Metric–curvature inequality for a Born–Huang state

1. Premises and claim

Let R denote the Cartesian nuclear coordinates R_a, and write ∂_a = ∂/∂R_a. The electronic Hamiltonian H(R) is Hermitian and contains every term except the nuclear kinetic energy. Its eigenstates |k⟩, with energies E_k(R), form a complete orthonormal set; sums over k include any continuum. The state of interest |n⟩ is normalised, non-degenerate and twice continuously differentiable in the region considered. Scalar products run over the electronic variables, and repeated indexes are not summed. Define

derivative coupling: d_ka = ⟨k|∂_a n⟩ for k ≠ n,
Berry connection: A_a = i⟨n|∂_a n⟩,
Berry curvature: Ω_ab = ∂_a A_b − ∂_b A_a.

Differentiating ⟨n|n⟩ = 1 shows that ⟨n|∂_a n⟩ is imaginary, so A_a is real. Split the derivative into parts parallel and orthogonal to |n⟩:

|∂_a n⟩ = −iA_a|n⟩ + |u_a⟩,  |u_a⟩ = (1 − |n⟩⟨n|)|∂_a n⟩ = Σ_(k≠n) d_ka|k⟩.  (1)

The quantum geometric tensor and the quantum metric are

Q_ab = ⟨u_a|u_b⟩ = Σ_(k≠n) d_ka* d_kb,  g_ab = Re Q_ab.  (2)

A phase change |n⟩ → exp(iζ(R))|n⟩ multiplies every |u_a⟩ by the same phase factor, because the projector removes the term containing ∂_aζ. Hence Q does not depend on the phase convention.

To be shown: for each pair a, b,

g_aa g_bb − g_ab² ≥ Ω_ab²/4,  (I)
g_aa + g_bb ≥ |Ω_ab|,  (II)

with equality in (I) for a two-level Hamiltonian. In (II) the two coordinates must have the same unit.

2. Where g and Ω enter the nuclear motion

The Born–Huang expansion is Ψ = Σ_k χ_k(R)|k⟩. The nuclear kinetic energy is Σ_a Π_a²/(2M_a), with Π_a = −iħ∂_a − q_a𝒜_a. Here M_a and q_a are the mass and charge of the nucleus to which R_a belongs, and 𝒜 is the magnetic vector potential at that nucleus. By (1),

Π_a(χ_n|n⟩) = [(Π_a − ħA_a)χ_n]|n⟩ − iħχ_n|u_a⟩.

The two terms are orthogonal in the electronic space, so the squared norm is |(Π_a − ħA_a)χ_n|² + ħ²g_aa|χ_n|². Dividing by 2M_a, summing over a and integrating over R gives the kinetic energy of this component. The diagonal block of the Born–Huang Hamiltonian is therefore

H_nn = Σ_a (Π_a − ħA_a)²/(2M_a) + E_n + W,  W = Σ_a ħ²g_aa/(2M_a).  (3)

The metric fixes the diagonal correction W, and Ω is the field belonging to the additional vector potential A.

3. Real and imaginary parts of Q

Inserting (1) into (2) gives

Q_ab = ⟨∂_a n|∂_b n⟩ − A_a A_b.

In the curl of A the mixed second derivatives cancel:

Ω_ab = i(⟨∂_a n|∂_b n⟩ − ⟨∂_b n|∂_a n⟩) = −2 Im⟨∂_a n|∂_b n⟩.

Since A_a A_b is real, Ω_ab = −2 Im Q_ab. Thus

Q_ab = g_ab − (i/2)Ω_ab.  (4)

From (2), Q_ba = Q_ab*. So g is symmetric, Ω is antisymmetric, and Q_aa = g_aa ≥ 0.

4. Positivity and the two inequalities

For arbitrary complex numbers c_a,

Σ_a Σ_b c_a* Q_ab c_b = ‖Σ_a c_a u_a‖² ≥ 0.

Set all coefficients to zero except c_a and c_b. The Hermitian 2 × 2 block of Q for this pair then has no negative eigenvalue. Its determinant D, the product of the eigenvalues, satisfies

D = Q_aa Q_bb − |Q_ab|² = g_aa g_bb − g_ab² − Ω_ab²/4 ≥ 0.  (5)

This is (I). Equality means that one eigenvalue is zero, that is, c_a|u_a⟩ + c_b|u_b⟩ = 0 for coefficients that are not both zero. So (I) is saturated if and only if |u_a⟩ and |u_b⟩ are linearly dependent.

To express D through the couplings, insert (2):

D = Σ_(k≠n) Σ_(l≠n) (|d_ka|²|d_lb|² − d_ka* d_kb d_la d_lb*).

The terms with k = l vanish. Combining the term (k, l) with the term (l, k) completes a squared modulus:

D = Σ_(k<l; k,l≠n) |d_ka d_lb − d_la d_kb|².  (6)

For (II), use (g_aa + g_bb)² = (g_aa − g_bb)² + 4g_aa g_bb and eliminate the last product with (5):

(g_aa + g_bb)² − Ω_ab² = (g_aa − g_bb)² + 4g_ab² + 4D.  (7)

No term on the right is negative, and g_aa + g_bb ≥ 0, so taking the square root gives (II). It is saturated if and only if D = 0, g_aa = g_bb and g_ab = 0.

Sections 3 and 4 did not use the Cartesian nature of the coordinates, so they hold for any smooth parameters of H.

5. Two-level Hamiltonians

In a two-dimensional state space there is a single state besides |n⟩. The sum (6) then contains no pair k < l, so D = 0 for either level, whatever the dependence of H on R.

For the explicit form, write H = h₀ + h·σ, with the Pauli matrices σ and h = |h|(sin θ cos φ, sin θ sin φ, cos θ). Non-degeneracy requires h ≠ 0, and the polar axis is chosen so that 0 < θ < π at the point considered. The eigenvectors with energies h₀ ± |h| are

|+⟩ = (cos(θ/2), exp(iφ) sin(θ/2)),
|−⟩ = (sin(θ/2), −exp(iφ) cos(θ/2)).

Take |n⟩ = |−⟩ and write θ_a = ∂_aθ, φ_a = ∂_aφ. The single coupling is

⟨+|∂_a −⟩ = (θ_a − i sin θ φ_a)/2.

Equations (2) and (4) give

g_ab = (θ_aθ_b + sin²θ φ_aφ_b)/4,
Ω_ab = (1/2) sin θ (θ_aφ_b − θ_bφ_a).

Multiplying out,

g_aa g_bb − g_ab² = sin²θ (θ_aφ_b − θ_bφ_a)²/16 = Ω_ab²/4.

The trace bound need not be saturated. With θ and φ themselves as parameters, g_θθ + g_φφ − |Ω_θφ| = (1 − sin θ)²/4, which is positive for θ ≠ π/2.

6. Rigid translation of a molecule in a magnetic field

Consider N electrons of charge −e and mass m_e in a uniform field B > 0 along z, with 𝒜 = (B/2)(−y, x, 0). The potential energy is taken to depend on differences of particle positions alone. Let X and Y be a common displacement of all nuclei along x and y. Define the electronic pseudomomentum by sums over the electrons:

K_x = Σ_j (p_xj + eBy_j/2),  K_y = Σ_j (p_yj − eBx_j/2).

The canonical commutators show that K_x and K_y commute with every kinetic momentum p_j + e𝒜(r_j), and that

[K_x, K_y] = iħNeB.

The unitary operator U = exp[−i(XK_x + YK_y)/ħ] therefore leaves the electronic kinetic energy and the spin Zeeman term unchanged, while it replaces x_j by x_j − X and y_j by y_j − Y. Hence H(X, Y) = U H(0, 0) U†, and U|n⟩ is the displaced eigenstate. At X = Y = 0, which can be any configuration,

|∂_X n⟩ = −(i/ħ)K_x|n⟩,  |∂_Y n⟩ = −(i/ħ)K_y|n⟩.

With K_a = K_x or K_y for a = X or Y, equation (2) becomes

Q_ab = (⟨K_a K_b⟩ − ⟨K_a⟩⟨K_b⟩)/ħ²,  (8)

and (4) gives

Ω_XY = i⟨[K_x, K_y]⟩/ħ² = −NeB/ħ.  (9)

For H₂, N = 2 and both nuclei have the proton mass m_p. Let X be the midpoint coordinate and ρ the difference of the two nuclear x coordinates. The derivatives with respect to these two nuclear coordinates are ∂_X/2 ± ∂_ρ, so their diagonal metric elements add up to g_XX/2 + 2g_ρρ. The same holds along y and z. Since no diagonal element is negative, (3), (II) and (9) give

W ≥ W_⊥ = ħ²(g_XX + g_YY)/(4m_p) ≥ ħeB/(2m_p).  (10)

Here W_⊥ is the part of W that belongs to translation across the field.

7. Numerical illustration: a model of H₂ in a strong field

Place the bond along x. Assume two non-interacting electrons in a harmonic well centred on the bond midpoint, with frequencies ω_x along the bond and ω_y across it. Total spin is conserved, so we work in the singlet space, whose lowest state has both electrons in the lowest orbital. The motion along z is also bound harmonically; it separates and drops out of (8).

With ω_c = eB/m_e, try the in-plane orbital

f = C exp[−(m_e/2ħ)(αx² + βy²) + i(m_e/ħ)γxy],

where C normalises f. In the Schrödinger equation the coefficients of x², y² and xy must vanish:

α² = ω_x² + (γ + ω_c/2)²,
β² = ω_y² + (γ − ω_c/2)²,
α(γ − ω_c/2) + β(γ + ω_c/2) = 0.

With s = ω_x + ω_y and Λ = √(s² + ω_c²), the normalisable solution is

α = Λω_x/s,  β = Λω_y/s,  γ = ω_c(ω_x − ω_y)/(2s).

Its energy is ħ(α + β)/2 = ħΛ/2. The two normal-mode frequencies obey (ω_x² − ω²)(ω_y² − ω²) = ω_c²ω², so their sum is Λ. The energy found is thus the zero-point energy, and f is the lowest orbital.

The one-electron pseudomomenta act as

K_x f = m_e(ω_x/s)(iΛx + ω_c y)f,
K_y f = m_e(ω_y/s)(iΛy − ω_c x)f.

Both results are odd under inversion while f is even. The mean values and the cross terms between the two electrons therefore vanish, and (8) reduces to Q_ab = 2⟨K_a f|K_b f⟩/ħ². With ⟨x²⟩ = ħ/(2m_eα), ⟨y²⟩ = ħ/(2m_eβ) and ⟨xy⟩ = 0,

g_XX = (m_e/ħ) ω_x(sω_y + ω_c²)/(Λω_y),
g_YY = (m_e/ħ) ω_y(sω_x + ω_c²)/(Λω_x),
Q_XY = i m_eω_c/ħ.

Hence g_XY = 0 and Ω_XY = −2eB/ħ, in agreement with (9). The determinant (5) is

D = (m_e/ħ)² s²ω_xω_y/Λ² > 0.

Take B = 2.0 × 10⁵ T and the assumed model parameters ħω_x = 15 eV and ħω_y = 20 eV. Then ħω_c = 23.2 eV and ħΛ = 42.0 eV, and the model gives

g_XX = 2.90 Å⁻²,  g_YY = 4.42 Å⁻²,  Ω_XY = −6.08 Å⁻².

Determinant bound (I): g_XX g_YY = 12.83 Å⁻⁴ exceeds Ω_XY²/4 = 9.23 Å⁻⁴ by D = 3.59 Å⁻⁴.

Trace bound (II): g_XX + g_YY = 7.32 Å⁻² exceeds |Ω_XY| = 6.08 Å⁻².

Energy bound (10): W_⊥ = 7.60 meV exceeds ħeB/(2m_p) = 6.30 meV.

Both inequalities are strict in this model. Because D > 0, equation (6) shows that translation across the field couples |n⟩ to at least two other electronic states, so no two-level Hamiltonian reproduces this tensor.

The metric combinations g_XX + g_YY and 2√(g_XX g_YY) are plotted against B together with the curvature |Ω_XY|, which bounds them from below by (II) and (I), for fixed ħω_x = 15 eV and ħω_y = 20 eV. At B = 0 the curvature vanishes while the metric stays finite. As the field grows, D falls as 1/Λ² and the determinant bound approaches equality, whereas the trace keeps a gap because g_XX ≠ g_YY in the anisotropic well.

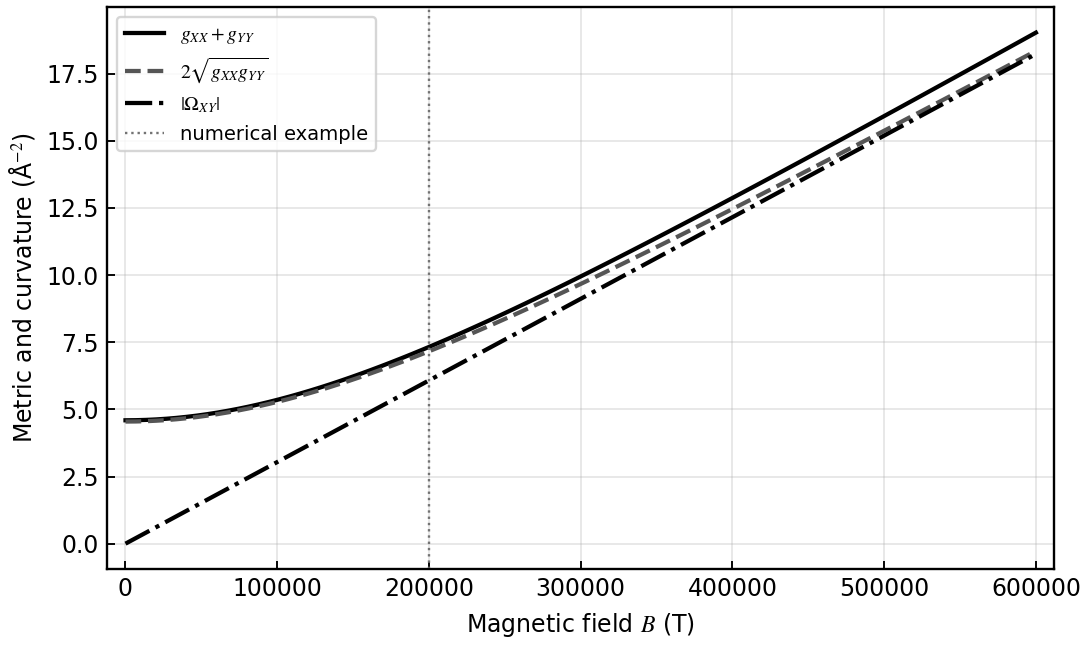

